Appendix: The cold-bath assumption in the energy resolution of a transition-edge calorimeter

**The result and the assumption**

A transition-edge calorimeter measures the energy of one photon through the rise in resistance R of a film held in its superconducting transition. Let T be the operating temperature, Tb the bath temperature, C the heat capacity of the pixel, α = (T/R) dR/dT the steepness of the transition, and n the exponent of the heat flow to the bath. For strong feedback and Tb ≪ T the full width at half maximum of the energy line is

Δ₀ = 2√(2 ln 2) · √[(4kT²C/α) √(n/2)].   (1)

This appendix drops the condition Tb ≪ T and keeps the others. The ratio t = Tb/T, with 0 ≤ t < 1, enters the derivation at two points: the Joule power that holds the film at T, and the noise of the heat flow. The comparison is made at fixed T, C, α and n, with the bias readjusted when Tb changes.

**Premises**

The pixel has one uniform temperature, and the photon energy E is deposited in it instantaneously. R depends on temperature alone and is linear in it. The bias voltage V is constant, with no load resistance and no inductance. The noise sources are the Johnson noise of R, with its equilibrium spectral density 4kTR, and the fluctuations of the heat flow. They are Gaussian, stationary and mutually uncorrelated. All spectral densities are one-sided, and signals are treated to first order.

**First entry: the Joule power**

Heat leaves the pixel at the net rate K(Tⁿ − Tbⁿ), with n > 1 and K constant. The thermal conductance at T is G = nKTⁿ⁻¹. In the steady state the Joule power P balances the outflow:

P = K(Tⁿ − Tbⁿ) = (GT/n)(1 − tⁿ).   (2)

A cold bath gives P = GT/n. A warmer bath leaves less Joule power, and with it a smaller feedback gain ℒ = αP/(GT) = (α/n)(1 − tⁿ).

**Second entry: the heat-flow noise**

Take the heat to be carried by ballistic phonons in fully transmitting channels, whose number at phonon energy ε is M(ε) ∝ εⁿ⁻². With the Bose occupation N(ε, T), the one-way power from a body at T and its low-frequency noise are

P₁ = ∫ εN (M/h) dε = KTⁿ,   S₁ = 2 ∫ ε²N(N + 1) (M/h) dε.

Because kT² ∂N/∂T = εN(N + 1), the noise is S₁ = 2kT² dP₁/dT = 2nkKTⁿ⁺¹. The stream from the bath obeys the same formula with Tb in place of T. The two streams are uncorrelated, so their noise densities add:

S_ph = 4kT²G F,   F = ½(1 + tⁿ⁺¹).   (3)

The phonon noise factor ½ behind equation (1) is thus the value of F for a cold bath.

**Noise referred to the input**

Let p be a small power into the pixel and e the Johnson voltage in series with R. With I = V/R, the changes δT and δI at angular frequency ω obey

(G + iωC) δT = V δI + p,
R δI + (αIR/T) δT + e = 0.

Eliminating δT, with τ = C/G, gives

δI = −(ℒ/V) [p + Ie(1 + iωτ)/ℒ] / (1 + ℒ + iωτ).

The bracket shows that the Johnson voltage acts as an input power Ie(1 + iωτ)/ℒ. Since I²R = P, the total noise power density at the input is

S = 4kT²G [F + x(1 + ω²τ²)],   x = P/(GTℒ²) = 1/(αℒ) = n/[α²(1 − tⁿ)].   (4)

An instantaneous deposit has a flat spectrum, so the optimal filter gives the energy variance σ² through

1/σ² = ∫₀^∞ 4 df/S,   ω = 2πf.

For S = A + Bω² the integral equals 1/√(AB). Therefore

σ² = 4kT²C √[x(F + x)].   (5)

Strong feedback here means x ≪ F. Dropping x beside F, and using Δ = 2√(2 ln 2) σ for a Gaussian line, gives

Δ = 2√(2 ln 2) · √{(4kT²C/α) √[n(1 + tⁿ⁺¹)/(2(1 − tⁿ))]}.   (6)

At t = 0 this is equation (1).

**The first correction**

Dividing (6) by (1) removes T, C and α except through t:

Δ/Δ₀ = [(1 + tⁿ⁺¹)/(1 − tⁿ)]^(1/4).   (7)

Expansion of the two factors for small t gives

Δ/Δ₀ = 1 + tⁿ/4 + tⁿ⁺¹/4 + …   (8)

The leading correction, tⁿ/4, comes from the reduced Joule power: the Johnson term x grows as 1/(1 − tⁿ). The second, tⁿ⁺¹/4, comes from the phonons that the bath sends into the pixel. Both broaden the line, and their ratio is t. The omitted terms begin with 5t²ⁿ/32.

**Size in a molybdenum-copper pixel with a gold absorber**

Consider a model pixel of this kind for photons of 1500 eV. Its assumed parameters are T = 0.1 K, C = 10⁻¹² J/K for film and absorber together, α = 50 and n = 4. The bath is at 0.05 K, so t = 0.500. The widths below belong to this model.

The cold-bath formula (1) gives Δ₀ = 1.84 eV. The Joule-power term in (8) adds 1.56 % and the bath-phonon term 0.781 %, together 2.34 %. The closed form (7) gives 2.41 %, which raises the width to 1.88 eV. The increase is 44.3 meV.

The dependence on bath temperature follows from (7) and (8):

Tb (K) | tⁿ/4 + tⁿ⁺¹/4 (%) | Δ/Δ₀ − 1 from (7) (%)
0.03 | 0.263 | 0.264
0.05 | 2.34 | 2.41
0.07 | 10.2 | 11.3

Equation (7) can also be solved for the bath temperature. To keep the broadening at or below 1 %, this pixel needs Tb ≤ 0.0409 K.

The plot below shows the broadening Δ/Δ₀ − 1 against the bath temperature, with T = 0.1 K and n = 4 held fixed, from the closed form (7), from both correction terms in (8), and from the Joule-power term alone. The two-term expansion follows the closed form closely for a cold bath and falls increasingly below it as the bath warms. The gap between the two lower curves is the bath-phonon term, which becomes comparable to the Joule-power term towards the right edge.

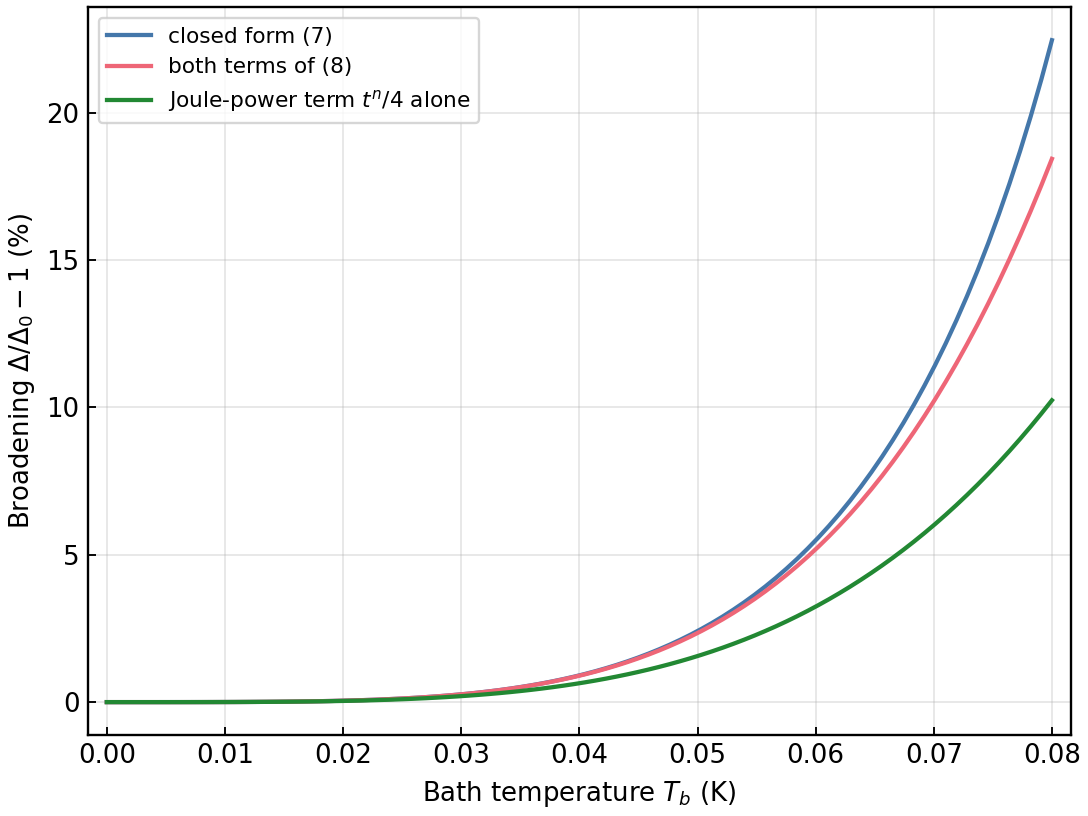

Two retained premises can be checked with the same parameters. At Tb = 0.05 K the ratio x/F is 0.00331. Keeping x in (5) multiplies the width by (1 + x/F)^(1/4), an increase of 0.0826 %, which is smaller than the bath correction. The photon warms the pixel by at most E/C = 2.40 × 10⁻⁴ K, which changes R by a fraction αE/(CT) = 0.120. The first-order treatment takes this fraction as small, so the widths quoted are small-signal widths.